\section*{Comments on the breakup threshold of a liquid ridge}

A straight liquid ridge lies on a flat, homogeneous wall. Its free surface is part of a circular cylinder of radius $R$ and meets the wall at the contact angle $\theta$, with $0<\theta\le\pi/2$. Gravity, evaporation, disjoining pressure and contact-angle hysteresis are left out. The statement under comment is this: the ridge, with surface radius $R$, fixed contact angle and mobile contact lines, is unstable to symmetric modulations of wave number $k$ along its length when
\begin{equation}
0<kR<\sqrt{1+q^2},\qquad q\tanh(q\theta)=\cot\theta,\quad q\ge 0 .
\label{main}
\end{equation}
``Unstable'' means that some small modulation of this wave number lowers the energy at fixed volume. 

\textbf{Conventions.} The coordinate $z$ runs along the ridge, and $y$ points out of the wall, which is the plane $y=0$. The axis of the cylinder lies at $y=-R\cos\theta$. Around this axis, $r$ is the distance and $\varphi$ the angle from the outward normal of the wall. The undisturbed surface is $r=R$ with $|\varphi|\le\theta$. The surface tension of the liquid is $\gamma$, and $\kappa=kR$. A prime denotes $d/d\varphi$.

\subsection*{Comment 1, on ``fixed contact angle''}

\textbf{Problem.} The surface is displaced to $r(\varphi,z)$ and its contact lines slide along the wall. Write the energy, with the volume constraint included, as an integral over the free surface plus a term from the contact lines.

\textbf{Solution.} Let $A_{lv}$ be the area of the free surface and $A_{sl}$ the wetted area. By Young's law the wall tensions obey $\gamma_{sv}-\gamma_{sl}=\gamma\cos\theta$, so up to a constant the energy is
\begin{equation}
E=\gamma\,(A_{lv}-\cos\theta\,A_{sl}).
\end{equation}
The fixed angle thus enters as a fixed price per wetted area. It need not be imposed on the displaced surface as a separate condition.

Take $\theta<\pi/2$ first. The contact lines sit at $\varphi=\varphi_+$ and $\varphi=-\varphi_-$, where the surface reaches the wall:
\begin{equation}
r\cos\varphi=R\cos\theta .
\label{contact}
\end{equation}
The wetted width is therefore $W=R\cos\theta\,(\tan\varphi_++\tan\varphi_-)$. The cross-section of the liquid is the region swept by $r$ minus the triangle between axis and wall:
\begin{equation}
S=\frac12\int_{-\varphi_-}^{\varphi_+}r^2\,d\varphi-\frac12R\cos\theta\,W .
\label{area}
\end{equation}

The pressure excess in the undisturbed ridge is $\gamma/R$. It serves as the multiplier of the volume $V$, and $F=E-(\gamma/R)V$. With the area element $\sqrt{r^2(1+r_z^2)+r_\varphi^2}\,d\varphi\,dz$, this becomes $F=\gamma\int f\,dz$ with
\begin{equation}
f=\int_{-\varphi_-}^{\varphi_+}\!\Big[\sqrt{r^2(1+r_z^2)+r_\varphi^2}-\frac{r^2}{2R}\Big]d\varphi-\frac{R\cos^2\theta}{2}\,(\tan\varphi_++\tan\varphi_-).
\label{f}
\end{equation}
The last term combines $-\cos\theta\,W$ from the wetted area with $+\frac12\cos\theta\,W$ from the triangle.

For $\theta=\pi/2$ the axis lies in the wall. Condition \eqref{contact} then keeps the contact lines at $\varphi=\pm\pi/2$, and the terms with $W$ vanish because they carry the factor $\cos\theta=0$. The integral in \eqref{f} remains.

\subsection*{Comment 2, on ``contact lines''}

\textbf{Problem.} Put $r=R(1+s)$ with small $s(\varphi,z)$. Expand \eqref{f} to second order and find what the motion of the contact lines contributes.

\textbf{Solution.} To second order the bracket in \eqref{f}, divided by $R$, is
\begin{equation}
1+s+\frac{s_\varphi^2+R^2s_z^2}{2}-\frac{(1+s)^2}{2}
=\frac12+\frac{s_\varphi^2+R^2s_z^2-s^2}{2}.
\end{equation}
The linear terms cancel, which confirms $\gamma/R$ as the multiplier.

Now let $\varphi_+=\theta+\delta$, with $s$ continued smoothly a little beyond $\theta$. The extra strip of the integral gives $R\delta/2$, up to third order. The last term of \eqref{f} changes by
\begin{equation}
-\frac{R\cos^2\theta}{2}\,\big[\tan(\theta+\delta)-\tan\theta\big]
=-\frac{R\delta}{2}-\frac{R\tan\theta}{2}\,\delta^2+O(\delta^3).
\end{equation}
The terms linear in $\delta$ cancel. Hence $\delta$ is needed to first order in $s$ and no further. Condition \eqref{contact} reads $(1+s)\cos(\theta+\delta)=\cos\theta$, which gives
\begin{equation}
\delta=s\cot\theta .
\end{equation}
The contact line at $\varphi_+$ thus contributes $-\frac12R\cot\theta\,s(\theta)^2$. The other line contributes the same with $s(-\theta)$. For $\theta=\pi/2$ both contributions are zero, in agreement with $\cot\theta=0$.

Insert $s=\varepsilon\,\eta(\varphi)\cos kz$ with $k>0$ and average over a period. The change of $F$ per unit length is $\frac14\gamma R\,\varepsilon^2Q[\eta]$, with
\begin{equation}
Q[\eta]=\int_{-\theta}^{\theta}\big[\eta'^2+(\kappa^2-1)\eta^2\big]d\varphi-\cot\theta\,\big[\eta(\theta)^2+\eta(-\theta)^2\big].
\label{Q}
\end{equation}

The contact-line term can be checked by a sideways shift of the ridge, for which $\eta=\sin\varphi$. A uniform shift costs nothing, so $Q$ must vanish at $\kappa=0$. The integral gives $\int_{-\theta}^{\theta}(\cos^2\varphi-\sin^2\varphi)\,d\varphi=2\sin\theta\cos\theta$, and the contact lines give $-2\cot\theta\sin^2\theta$. The sum is zero. The opposite sign in front of $\cot\theta$ would fail this check for every $\theta<\pi/2$.

\subsection*{Comment 3, on ``modulations''}

\textbf{Problem.} Show that for $k>0$ the fixed volume puts no further condition on $\eta$, so that the sign of $Q$ decides. Explain why $k=0$ is left out of \eqref{main}.

\textbf{Solution.} Expand the cross-section \eqref{area} to first order. The shifts of the two contact lines add $\frac12R^2\delta$ each through the integral and remove $\frac12R^2\delta$ each through the triangle. What is left is
\begin{equation}
S-S_0=R^2\int_{-\theta}^{\theta}s\,d\varphi+O(s^2).
\label{dS}
\end{equation}
With $s=\varepsilon\eta\cos kz$ and $k>0$, the first-order change averages to zero over a period. The volume changes at order $\varepsilon^2$.

A small uniform swelling repairs this. Add a constant $\varepsilon^2b$ to $s$. By \eqref{dS} it changes the mean cross-section by $2\theta R^2\varepsilon^2b$ to leading order, so a suitable $b$ restores the volume. Since $F$ has no term linear in $s$, the addition alters $F$ at an order above $\varepsilon^2$. At fixed volume the changes of $E$ and $F$ are equal, and therefore
\begin{equation}
\frac{\Delta E}{\text{length}}=\frac{\gamma R\,\varepsilon^2}{4}\,Q[\eta]+o(\varepsilon^2).
\label{dE}
\end{equation}

At $k=0$ the average no longer removes the first-order change, and the constraint becomes $\int\eta\,d\varphi=0$. Uniform swelling, $\eta=1$, violates it. For $k>0$ the same profile is admissible, because liquid gained at one place is taken from another, and
\begin{equation}
Q[1]=2\theta(\kappa^2-1)-2\cot\theta .
\label{trial}
\end{equation}
This is negative for $\kappa^2<1+\cot\theta/\theta$. Long modulations therefore lower the energy for every $\theta$ in the range considered. The constant profile does not yet give the threshold, since another profile may have a lower $Q$.

\subsection*{Comment 4, on the equation for $q$}

\textbf{Problem.} Find the largest $\kappa$ at which some profile makes $Q$ negative, and prove that no other profile does better.

\textbf{Solution.} The function $q\tanh(q\theta)$ grows continuously and strictly from zero without bound as $q$ runs from zero upward. Since $\cot\theta\ge0$, the equation in \eqref{main} has one root $q\ge0$. With this root define
\begin{equation}
u(\varphi)=\cosh(q\varphi),\qquad u''=q^2u,\qquad \frac{u'(\pm\theta)}{u(\pm\theta)}=\pm\cot\theta .
\label{u}
\end{equation}
As $u$ has no zero, any smooth profile can be written as $\eta=uw$. Then
\begin{equation}
\eta'^2=u^2w'^2+uu'(w^2)'+u'^2w^2 .
\end{equation}
Integrate the middle term by parts:
\begin{equation}
\int_{-\theta}^{\theta}\eta'^2d\varphi=\int_{-\theta}^{\theta}u^2w'^2d\varphi+\Big[\frac{u'}{u}\eta^2\Big]_{-\theta}^{\theta}-\int_{-\theta}^{\theta}\frac{u''}{u}\eta^2d\varphi .
\label{parts}
\end{equation}
By \eqref{u} the bracket equals $\cot\theta\,[\eta(\theta)^2+\eta(-\theta)^2]$, which is what \eqref{Q} subtracts. Hence
\begin{equation}
Q[\eta]=\int_{-\theta}^{\theta}u^2w'^2\,d\varphi+(\kappa^2-1-q^2)\int_{-\theta}^{\theta}\eta^2\,d\varphi .
\label{square}
\end{equation}

The first integral is never negative, and it vanishes for constant $w$, that is, for $\eta\propto\cosh(q\varphi)$. Two conclusions follow. If $\kappa^2<1+q^2$, this profile has $Q<0$, and by \eqref{dE} the ridge is unstable. If $\kappa^2>1+q^2$, every nonzero profile has $Q>0$. The critical wave number $k_c$ is therefore given by
\begin{equation}
k_cR=\sqrt{1+q^2}.
\label{kc}
\end{equation}

For $\theta<\pi/2$ the critical profile $\cosh(q\varphi)$ is larger at the contact lines than at the crest. The energy released by the moving contact lines pays for the slope of the profile across the ridge. For $\theta=\pi/2$ the root is $q=0$, the profile is constant and $k_cR=1$.

\subsection*{Comment 5, on ``symmetric''}

\textbf{Problem.} A ridge can also meander, with one contact line advancing where the other recedes. Show that such antisymmetric modulations raise the energy for every $k>0$.

\textbf{Solution.} Split $\eta$ into an even and an odd part in $\varphi$. Their cross terms in \eqref{Q} vanish in the integral by parity and cancel between the two contact lines. The two parts can thus be judged separately.

For an odd profile take $0<\varphi\le\theta$ and repeat \eqref{parts} on this half with $u=\sin\varphi$. Here $u''=-u$ and $u'(\theta)/u(\theta)=\cot\theta$. At the lower end $\eta$ vanishes at least linearly, so $\eta^2u'/u=\eta^2\cot\varphi$ tends to zero. Doubling the half-range result gives
\begin{equation}
Q[\eta]=2\int_0^{\theta}\sin^2\!\varphi\,w'^2\,d\varphi+\kappa^2\int_{-\theta}^{\theta}\eta^2\,d\varphi .
\end{equation}
This is positive for every $\kappa>0$. Its lowest value at given $\int\eta^2d\varphi$ belongs to $\eta\propto\sin\varphi$, the local sideways shift. Meandering lengthens the ridge without a compensating gain, and the threshold \eqref{kc} belongs to the symmetric modes.

\subsection*{Comment 6, on ``mobile''}

\textbf{Problem.} Hold both contact lines at their places and leave the undisturbed ridge unchanged. What becomes of the threshold?

\textbf{Solution.} Pinned contact lines require $\eta(\pm\theta)=0$. The contact-line term of \eqref{Q} disappears, and the integral stays. Use \eqref{parts} with
\begin{equation}
u=\cos\frac{\pi\varphi}{2\theta},\qquad \frac{u''}{u}=-\frac{\pi^2}{4\theta^2}.
\end{equation}
Near a contact line both $u$ and $\eta$ go to zero, $u$ linearly and $\eta$ at least linearly, so $\eta^2u'/u$ tends to zero there. The result is
\begin{equation}
Q[\eta]=\int_{-\theta}^{\theta}u^2w'^2\,d\varphi+\Big(\kappa^2-1+\frac{\pi^2}{4\theta^2}\Big)\int_{-\theta}^{\theta}\eta^2\,d\varphi .
\label{pinned}
\end{equation}
For $\theta\le\pi/2$ the fraction is at least 1, so $Q>0$ for every $\kappa>0$. The pinned ridge has no unstable modulation. In this range of angles the instability depends on the freedom of the contact lines to move.

\subsection*{Comment 7, on ``surface radius $R$''}

\textbf{Problem.} A top view gives the width $w_0=2R\sin\theta$ of the ridge, not $R$. Express the critical wavelength $\lambda_c=2\pi/k_c$ through $w_0$, and find its limit for small contact angles.

\textbf{Solution.} Substitution of $R=w_0/(2\sin\theta)$ into \eqref{kc} gives
\begin{equation}
\frac{\lambda_c}{w_0}=\frac{\pi}{\sin\theta\,\sqrt{1+q^2}} .
\label{ratio}
\end{equation}
Modulations with $\lambda>\lambda_c$ are unstable. For $\theta\to0$ set $x=q\theta$. The equation for $q$ becomes $x\tanh x=\theta\cot\theta$, whose right side tends to 1. Hence $x$ tends to the positive root $x_0$ of
\begin{equation}
x_0\tanh x_0=1,
\end{equation}
which is $x_0=$ 1.200. At the same time
\begin{equation}
\sin\theta\,\sqrt{1+q^2}=\sqrt{\sin^2\theta+x^2\,\frac{\sin^2\theta}{\theta^2}}\;\longrightarrow\;x_0 ,
\end{equation}
so $\lambda_c/w_0$ tends to $\pi/x_0=$ 2.62. The radius $R$ grows without bound at fixed width, yet the critical wavelength stays finite.

The root $q$ and equation \eqref{ratio} give the following values.

\begin{center}
\begin{tabular}{cccc}
$\theta$ (degrees) & $q$ & $k_cR$ & $\lambda_c/w_0$ \\
\hline
10 & 6.83 & 6.90 & 2.62 \\
30 & 2.14 & 2.36 & 2.66 \\
50 & 1.12 & 1.50 & 2.73 \\
70 & 0.590 & 1.16 & 2.88 \\
90 & 0 & 1 & 3.14 \\
\end{tabular}
\end{center}

From row to row $k_cR$ falls and $\lambda_c/w_0$ rises. The fall of $k_cR$ outweighs the shrinking of $R$ with $\theta$ at fixed width.

The step from the constant profile in \eqref{trial} to the critical profile $\cosh(q\varphi)$ lowers the wavelength above which the ridge is found unstable. The plot shows both threshold wavelengths, divided by the width $w_0$, against the contact angle. Between the curves lie unstable modulations that the constant profile misses; this gap closes towards 90 degrees and is widest at small angles, where the true threshold approaches $\pi/x_0$.

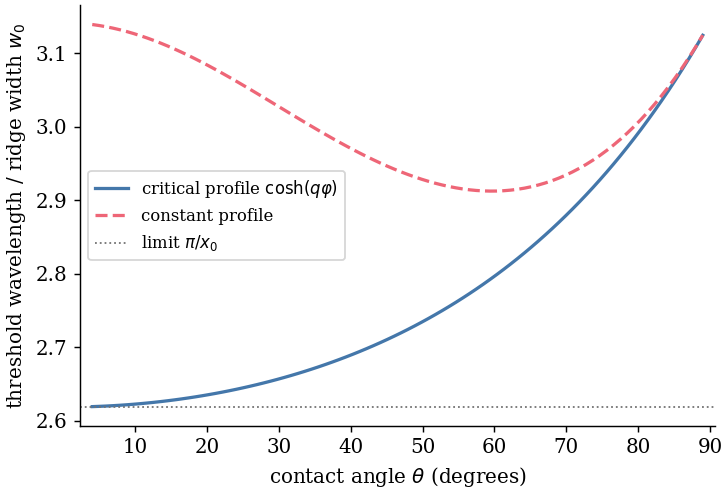

\subsection*{Comment 8, on a water ridge on aged oxide}

\textbf{Problem.} After rinsing, a straight water ridge of width 300 nm remains on a flat aged oxide at 20 $^\circ$C. The model assumes a contact angle of 40 degrees, contact lines free of hysteresis, and a fixed volume during the modulation. Gravity and disjoining pressure are left out as before. Find the critical wavelength. Decide whether modulations with periods of 600 nm and 1000 nm can break up the straight state.

\textbf{Solution.} The width and the assumed angle fix the section. Its surface radius is $R=w_0/(2\sin\theta)=$ 233 nm, and its height is $R(1-\cos\theta)=$ 54.6 nm. The equation $q\tanh(q\theta)=\cot\theta$, with $\theta$ in radians, has the root $q=$ 1.52. From \eqref{kc} follows $k_cR=$ 1.82, and the critical wavelength is
\begin{equation}
\lambda_c=\frac{2\pi R}{\sqrt{1+q^2}} ,
\end{equation}
which amounts to 807 nm.

The period of 600 nm is shorter than $\lambda_c$. For it $\kappa^2-1-q^2=$ 2.67, so by \eqref{square} every profile with this period raises the energy. The period of 1000 nm is longer than $\lambda_c$. For it $\kappa^2-1-q^2=$ −1.15, and the profile $\cosh(q\varphi)$ lowers the energy. The straight ridge is unstable to the longer period and stable to the shorter one.

The surface tension multiplies the whole of \eqref{dE} and drops out of the threshold. In this model the temperature can therefore act on $\lambda_c$ through the contact angle, at given width. If the contact lines of the same ridge were pinned, \eqref{pinned} would apply, and both periods would raise the energy.